# Maxwell axes of the cerium f orbitals $xyz$ and $z^3$: a wrong attempt and its repair

A real harmonic of degree $l$ is fixed by $l$ axes and one amplitude. The attempt to find these axes in Section 2 is **wrong**: it concludes that two orthogonal orbitals have the same axes. At each prompt marked **Predict**, work out your answer before reading on.

## 1. Conventions and tools

A *harmonic of degree* $l\ge 1$ is a nonzero homogeneous polynomial $H(x,y,z)$ of degree $l$ with $\nabla^2H=0$. It is *real* if its coefficients are real. Its angular part is $H/r^l$, where $r^2=x^2+y^2+z^2$. Spherical harmonics $Y_l^m$ carry the Condon–Shortley phase and are normalised with the product $\langle g|f\rangle=\int \bar g f\,d\Omega$, where a bar means complex conjugation.

Maxwell's construction differentiates $1/r$ along $l$ constant vectors:

$$M[\mathbf a_1,\dots,\mathbf a_l]=r^{2l+1}(\mathbf a_1\cdot\nabla)\cdots(\mathbf a_l\cdot\nabla)\frac1r . \tag{1}$$

If $H=A\,M$, the angular part of $H$ is $A\,r^{l+1}(\mathbf a_1\cdot\nabla)\cdots(\mathbf a_l\cdot\nabla)(1/r)$. When the $\mathbf a_k$ are real unit vectors, the lines along them are called the *axes* of $H$. Dot products contain no complex conjugation.

The *null cone* is the set of complex points with $x^2+y^2+z^2=0$. For every complex $t$ it contains the point

$$\mathbf n(t)=\bigl(1-t^2,\; i(1+t^2),\; -2t\bigr). \tag{2}$$

Evaluating a polynomial at this point amounts to the substitutions

$$x+iy\to-2t^2,\qquad x-iy\to2,\qquad z\to-2t,\qquad r^2\to0. \tag{3}$$

The *cone polynomial* of $H$ is $p(t)=H(\mathbf n(t))$. Its degree $d$ is at most $2l$. We count $2l-d$ roots at $t=\infty$, so that there are $2l$ roots in all. Each root marks a direction with polar angles $\theta,\varphi$ through

$$t=\tan(\theta/2)\,e^{i\varphi}. \tag{4}$$

Thus $t=0$ is the north pole, $t=\infty$ the south pole and $|t|=1$ the equator. The recipe to be tried is to read the axes from the directions of the roots.

The setting is a model cerium ion with one f electron. All its f orbitals are taken to share one normalised radial function $R(r)$, so they differ in their angular parts. The two of interest are

$$f_{z^3}=\sqrt{\frac{7}{16\pi}}\,\frac{z(5z^2-3r^2)}{r^3}=Y_3^0,\qquad f_{xyz}=\sqrt{\frac{105}{4\pi}}\,\frac{xyz}{r^3}. \tag{5}$$

We also need

$$Y_3^{\pm2}=\sqrt{\frac{105}{32\pi}}\,\frac{z(x\pm iy)^2}{r^3}. \tag{6}$$

## 2. The wrong attempt

**This section reaches a false result.** One of its five lines makes an unjustified claim.

> **Predict.** Apply the substitutions (3) to $z(5z^2-3r^2)$. Where are the six roots?

**Line 1.** The cone polynomial is $5(-2t)^3=-40t^3$. Three roots lie at the north pole and three at the south pole, so the axes of $f_{z^3}$ are $\hat{\mathbf z},\hat{\mathbf z},\hat{\mathbf z}$.

**Line 2.** Since $(x+iy)^2-(x-iy)^2=4ixy$, the other orbital splits into two spherical harmonics:

$$f_{xyz}=\frac{Y_3^2-Y_3^{-2}}{i\sqrt2}.$$

> **Predict.** Find the cone polynomials of the two pieces. Does any root lie away from the poles?

**Line 3.** The substitutions give

$$z(x+iy)^2\to-8t^5,\qquad z(x-iy)^2\to-8t .$$

All roots of both polynomials lie at $t=0$ or $t=\infty$, that is, at the poles.

**Line 4.** Each $Y_3^{\pm2}$ is the angular part of a harmonic of degree 3, so it has three real Maxwell vectors. They point along the root directions, which are $\pm\hat{\mathbf z}$. Hence, with constants $A_\pm$,

$$Y_3^{\pm2}=A_\pm\,r^4\,\partial_z^3\frac1r\qquad\text{(wrong)}.$$

**Line 5.** Inserting this in line 2 gives

$$f_{xyz}=\frac{A_+-A_-}{i\sqrt2}\,r^4\,\partial_z^3\frac1r\qquad\text{(wrong)}.$$

The wrong answer is that the $xyz$ orbital has the axes $\hat{\mathbf z},\hat{\mathbf z},\hat{\mathbf z}$, the same as the $z^3$ orbital.

## 3. The symptom

> **Predict.** If two harmonics have the same axes, how are they related? Test that relation at a convenient point.

By (1), the axes fix a harmonic up to a constant factor. The attempt therefore claims that $f_{xyz}=\lambda f_{z^3}$ for some constant $\lambda$.

On the positive $z$ axis, $f_{xyz}$ vanishes while $f_{z^3}$ equals 0.746. This forces $\lambda=0$. Along the cube diagonal $(1,1,1)/\sqrt3$, however, $f_{xyz}$ equals 0.556, so $\lambda$ cannot be zero. The claim contradicts itself.

The two orbitals have different zeros and peaks when plotted against $\theta$ along the meridian $\varphi=\pi/4$, so no constant factor turns one curve into the other. The orbital $f_{xyz}$ rises from zero at the north pole to its maximum of 0.556 on the cube diagonal. The orbital $f_{z^3}$, whose axes the attempt assigns to $f_{xyz}$, has its maximum at that pole and has fallen to −0.287 on the diagonal.

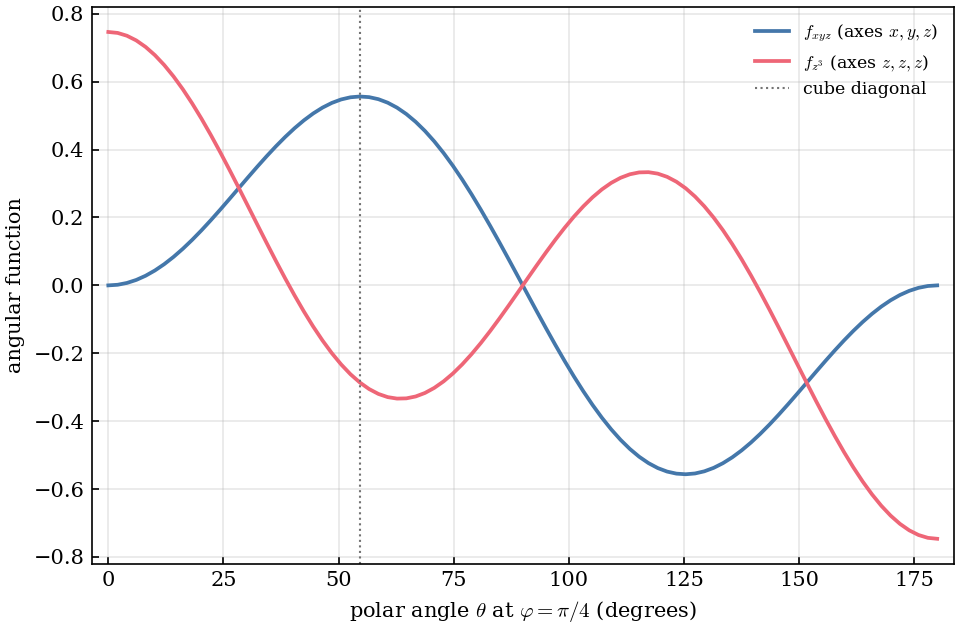

Angular momentum shows the same contradiction. The function $r^4\partial_z^3(1/r)$ does not depend on $\varphi$, so $L_z=-i\hbar\,\partial_\varphi$ annihilates it. The orbital $f_{xyz}$ is proportional to $\sin2\varphi$ and obeys

$$L_z^2f_{xyz}=4\hbar^2f_{xyz}.$$

**The symptom is that an orbital which changes sign under a quarter turn about $z$ has come out symmetric under all rotations about $z$.**

## 4. The faulty line

> **Predict.** Which line is at fault? Count the roots at each pole in line 3 and compare with line 1.

Lines 2 and 3 are algebraic identities, and line 5 follows from line 4. Section 6 confirms line 1. The fault is in **line 4**, in the words "so it has three real Maxwell vectors".

With real vectors, every derivative in (1) is real, and so is $M$. The values of $A\,M$ then lie on one line through the origin of the complex plane, even if $A$ is complex. The ratio of two nonzero values is therefore real.

Now follow $Y_3^2$ around the circle $\theta=\pi/4$, where it is a nonzero constant times $e^{2i\varphi}$. Its value at $\varphi=\pi/4$ is $i$ times its value at $\varphi=0$. No choice of real vectors reproduces this ratio. The factor $e^{im\varphi}$ excludes real vectors in the same way for every $Y_l^m$ with $m\ne0$.

The root count carries the same warning. An axis has two ends, and in line 1 the roots divide three and three between the poles. The polynomial $-8t^5$ has five roots at the north pole and one at the south pole. One pair can be formed, and four northern roots are left without partners. Line 4 used the positions of the roots and ignored their multiplicities.

## 5. The mended derivation

**Sylvester's theorem.** Let $H$ be a *real* harmonic of degree $l\ge1$. Then there are real unit vectors $\mathbf a_1,\dots,\mathbf a_l$ and a real $A\ne0$ such that

$$H=A\,r^{2l+1}(\mathbf a_1\cdot\nabla)\cdots(\mathbf a_l\cdot\nabla)\frac1r . \tag{7}$$

The vectors are unique up to order and sign, and reversing one of them reverses the sign of $A$. They point to the $l$ antipodal pairs of roots of the cone polynomial.

The proof has five steps. Watch for where the reality of $H$ is used.

### Step 1. Maxwell's construction on the cone

Write $M_l$ for the expression (1) with $l$ vectors, which may be complex in this step. Differentiating $M_l/r^{2l+1}$ along one more vector gives

$$M_{l+1}=r^2\,\mathbf a_{l+1}\cdot\nabla M_l-(2l+1)(\mathbf a_{l+1}\cdot\mathbf r)\,M_l,\qquad M_0=1. \tag{8}$$

By induction, $M_l$ is a homogeneous polynomial of degree $l$. For such a polynomial, Euler's relation $\mathbf r\cdot\nabla M_l=lM_l$ gives

$$\nabla^2(r^kM_l)=r^k\nabla^2M_l+k(k+2l+1)\,r^{k-2}M_l .$$

Choose $k=-(2l+1)$. The last term vanishes. The left side vanishes for $r\ne0$, because derivatives of $1/r$ satisfy Laplace's equation there. Hence $\nabla^2M_l=0$.

> **Predict.** Which term of (8) survives on the null cone?

The first term contains $r^2$ and drops out. Each differentiation then contributes one linear factor, and

$$M_l(\mathbf n(t))=(-1)^l(2l-1)!!\,\prod_{k=1}^{l}\mathbf a_k\cdot\mathbf n(t). \tag{9}$$

Finding the vectors has become a problem of factorising a polynomial in $t$.

### Step 2. The cone polynomial determines the harmonic

The $2l+1$ polynomials $r^lY_l^m$ form a basis of the harmonics of degree $l$. Each is a nonzero constant times

$$(x\pm iy)^{|m|}\;r^{\,l-|m|}P_l^{(|m|)}(z/r),$$

where the sign is that of $m$ and $P_l^{(|m|)}$ is the $|m|$-th derivative of the Legendre polynomial. This derivative has degree $l-|m|$ and definite parity. The last two factors therefore form a polynomial in $z$ and $r^2$ with a nonzero coefficient of $z^{l-|m|}$.

> **Predict.** Which power of $t$ does $r^lY_l^m$ become?

On the cone, what remains is a multiple of $(x\pm iy)^{|m|}z^{l-|m|}$. By (3), for either sign of $m$,

$$r^lY_l^m\;\to\;\text{(nonzero constant)}\times t^{\,l+m}. \tag{10}$$

The basis goes over into multiples of $1,t,\dots,t^{2l}$, which are linearly independent. Thus no harmonic has a vanishing cone polynomial, and two harmonics of degree $l$ with the same cone polynomial are equal.

### Step 3. Reality pairs the roots

The antipode of $(\theta,\varphi)$ is $(\pi-\theta,\varphi+\pi)$. By (4) it belongs to

$$-\cot(\theta/2)\,e^{i\varphi}=-1/\bar t .$$

> **Predict.** Compare $\mathbf n(-1/\bar t)$ with the complex conjugate of $\mathbf n(t)$. What follows for the roots?

Substitution in (2) gives $\overline{\mathbf n(t)}=-\bar t^{\,2}\,\mathbf n(-1/\bar t)$. **If $H$ has real coefficients**, then $\overline{H(\mathbf n)}=H(\bar{\mathbf n})$, and homogeneity gives

$$\overline{p(t)}=(-\bar t^{\,2})^l\;p(-1/\bar t). \tag{11}$$

For finite nonzero $t$ the prefactor does not vanish, and the map $t\mapsto-1/\bar t$ is smooth and is its own inverse. A root at $t$ therefore comes with a root of the same multiplicity at $-1/\bar t$.

For the poles, write $p=\sum_kb_kt^k$ and compare coefficients in (11):

$$b_{2l-k}=(-1)^{l+k}\,\bar b_k .$$

As many powers are missing at the top of $p$ as at the bottom, so $0$ and $\infty$ also have equal multiplicities. No root is its own partner, since that would require $|t|^2=-1$. The $2l$ roots thus form $l$ antipodal pairs. This pairing of the roots rests on the reality of $H$, and line 4 took it for granted.

### Step 4. Each pair is one real axis

For the real unit vector $\mathbf a=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$, equation (2) gives

$$\mathbf a\cdot\mathbf n(t)=e^{i\varphi}\sin\theta-2t\cos\theta-t^2e^{-i\varphi}\sin\theta .$$

For $\sin\theta\ne0$ this factorises as

$$\mathbf a\cdot\mathbf n(t)=-e^{-i\varphi}\sin\theta\,\Bigl(t-e^{i\varphi}\tan\frac\theta2\Bigr)\Bigl(t+e^{i\varphi}\cot\frac\theta2\Bigr). \tag{12}$$

Its roots mark the directions $\mathbf a$ and $-\mathbf a$. For $\mathbf a=\pm\hat{\mathbf z}$ the expression is $\mp2t$, with roots $0$ and $\infty$, so the same statement holds.

### Step 5. Existence and uniqueness

Choose one unit vector $\mathbf a_k$ for each antipodal pair of roots of $p$. By step 4, the product of the factors $\mathbf a_k\cdot\mathbf n(t)$ has the same roots as $p$, with the same multiplicities. Hence, for a constant $\kappa\ne0$,

$$p(t)=\kappa\prod_{k=1}^l\mathbf a_k\cdot\mathbf n(t).$$

Define

$$A=\frac{(-1)^l\,\kappa}{(2l-1)!!}. \tag{13}$$

By (9), $H$ and $A\,M$ have the same cone polynomial. By step 2 they are equal, which proves (7). The constant $A$ is real because $H$ and $M$ are real and nonzero.

Any other representation by real unit vectors factorises the same $p$, by (9), and so has the same root pairs. The remaining freedom is the order of the pairs and the choice of one end of each. This proves uniqueness.

> **Predict.** For which $m$ does $Y_l^m$ have real axes?

By (10), it has $l+m$ roots at the north pole and $l-m$ at the south pole. Real axes require these numbers to be equal, so $m=0$. In that case all $l$ axes lie along $z$.

## 6. The axes of the two orbitals

For the $z^3$ orbital the cone polynomial is $-40t^3=5\,(\hat{\mathbf z}\cdot\mathbf n)^3$. Thus $\kappa=5$, and (13) gives $A=-1/3$:

$$z(5z^2-3r^2)=-\frac13\,r^7\,\partial_z^3\frac1r . \tag{14}$$

Line 1 stands, because this harmonic is real.

> **Predict.** Lines 2 and 3 are still available. How should they be combined to find the axes of $xyz$?

The map from $H$ to $p$ is linear, so the polynomials must be combined first and the roots found afterwards:

$$xyz\;\to\;\frac{-8t^5+8t}{4i}=2i\,t\,(t^4-1).$$

The degree is 5, so one root lies at infinity. The six roots pair as follows.

| Root pair | Directions | Axis | Factor $\mathbf a\cdot\mathbf n$ |
|---|---|---|---|
| $1,\ -1$ | equator, $\varphi=0,\ \pi$ | $\hat{\mathbf x}$ | $1-t^2$ |
| $i,\ -i$ | equator, $\varphi=\pm\pi/2$ | $\hat{\mathbf y}$ | $i(1+t^2)$ |
| $0,\ \infty$ | the poles | $\hat{\mathbf z}$ | $-2t$ |

The product of the three factors is $2it(t^4-1)$. Thus $\kappa=1$, $A=-1/15$ and

$$xyz=-\frac1{15}\,r^7\,\partial_x\partial_y\partial_z\frac1r . \tag{15}$$

**The $xyz$ orbital has three mutually perpendicular axes, and the $z^3$ orbital has three coincident ones.** With the normalising factors of (5) included, the amplitudes are −0.193 for $f_{xyz}$ and −0.124 for $f_{z^3}$.

> **Predict.** Can $Y_3^2$ be written in Maxwell's form if complex vectors are allowed?

It can, because steps 1 and 2 do not use reality. The vector $\mathbf e=(1,i,0)$ gives $\mathbf e\cdot\mathbf n=-2t^2$, and $-8t^5=(-2t)(-2t^2)^2$. The correct replacement for line 4 is therefore

$$z(x\pm iy)^2=-\frac1{15}\,r^7\,\partial_z(\partial_x\pm i\partial_y)^2\frac1r , \tag{16}$$

where the lower sign follows by complex conjugation. Since $\mathbf e\cdot\mathbf e=0$, the vector $\mathbf e$ is not a multiple of any real unit vector. Each factor $\mathbf e\cdot\mathbf n$ accounts for two of the four unpaired northern roots.

## 7. The size of the error

### In the axes

The attempt gets one axis of $f_{xyz}$ right. The other two belong to roots with $|t|=1$, for which (4) gives $\theta=2\arctan1$. The attempt puts both at $\theta=0$, so each is misplaced by 90°.

### In the wave function

Let $f$ be the true normalised angular function and $g$ the normalised function built on the proposed axes. For any complex amplitude $\lambda$,

$$\|f-\lambda g\|^2=1-|\langle g|f\rangle|^2+|\lambda-\langle g|f\rangle|^2 .$$

The smallest relative error that a choice of amplitude can reach is therefore

$$\varepsilon=\sqrt{1-|\langle g|f\rangle|^2}. \tag{17}$$

> **Predict.** How large is $\varepsilon$ for the wrong answer? Could better real axes have rescued line 4?

For the wrong answer, $g=f_{z^3}$ and $f=f_{xyz}$. Their overlap contains the integral of $\sin2\varphi$ over a full turn and vanishes. The error is 100%: the best multiple of the wrong function is zero.

For the second question, write

$$Y_3^2=\frac{f_c+if_{xyz}}{\sqrt2},\qquad f_c=\sqrt{\frac{105}{16\pi}}\,\frac{z(x^2-y^2)}{r^3}.$$

The functions $f_c$ and $f_{xyz}$ are real and orthonormal. Any three real axes give a real $g$, whose overlaps with them are real. Bessel's inequality then gives

$$|\langle g|Y_3^2\rangle|^2=\tfrac12\bigl(\langle g|f_c\rangle^2+\langle g|f_{xyz}\rangle^2\bigr)\le\tfrac12 .$$

Equality holds for $g=f_{xyz}$. Even the best real axes therefore leave an error of 70.7% in $Y_3^2$.

### In an energy

Give the electron of the model ion the cubic potential energy $v(r)K$, where

$$K=\frac{x^4+y^4+z^4}{r^4}-\frac35=\mu^4+\frac{(1-\mu^2)^2(3+\cos4\varphi)}{4}-\frac35,\qquad \mu=\cos\theta .$$

For the radial average $V_4=\int_0^\infty|R|^2\,v\,r^2\,dr$ take an assumed value of 100 meV. The energies below belong to this model. The mean potential energy of an orbital $f$ is $V_4\langle f|K|f\rangle$.

> **Predict.** $K$ is positive along the coordinate axes and negative along the cube diagonals. What sign do you expect for each orbital?

The angular densities are

$$|f_{xyz}|^2=\frac{105}{16\pi}\,\mu^2(1-\mu^2)^2\sin^22\varphi,\qquad |f_{z^3}|^2=\frac{7}{16\pi}\,\mu^2(5\mu^2-3)^2 .$$

The mean of $\cos4\varphi$ is $-1/2$ with the weight $\sin^22\varphi$ and zero with a uniform weight. Integrating over $\varphi$ leaves

$$\langle K\rangle_{xyz}=\frac{105}{16}\int_{-1}^1\mu^2(1-\mu^2)^2\Bigl[\mu^4+\frac58(1-\mu^2)^2\Bigr]d\mu-\frac35=-\frac8{55},$$

$$\langle K\rangle_{z^3}=\frac78\int_{-1}^1\mu^2(5\mu^2-3)^2\Bigl[\mu^4+\frac34(1-\mu^2)^2\Bigr]d\mu-\frac35=\frac4{55}.$$

Once normalised, the function built on the wrong axes is $f_{z^3}$ up to a phase, so the attempt assigns the second value to the $xyz$ orbital.

| Property of the $xyz$ orbital | Mended | Wrong attempt |
|---|---|---|
| Axes | $\hat{\mathbf x},\hat{\mathbf y},\hat{\mathbf z}$ | $\hat{\mathbf z},\hat{\mathbf z},\hat{\mathbf z}$ |
| Modulus of the angular function on the $z$ axis | 0 | 0.746 |
| Modulus on a cube diagonal | 0.556 | 0.287 |
| Eigenvalue of $L_z^2$ | $4\hbar^2$ | 0 |
| Mean energy in the model field | −14.5 meV | 7.27 meV |

The attempt gives the mean energy the wrong sign and places it too high by $12V_4/55$, which is 21.8 meV. This is the whole difference between the mean energies of the two orbitals in the model field, a difference that the attempt reduces to zero.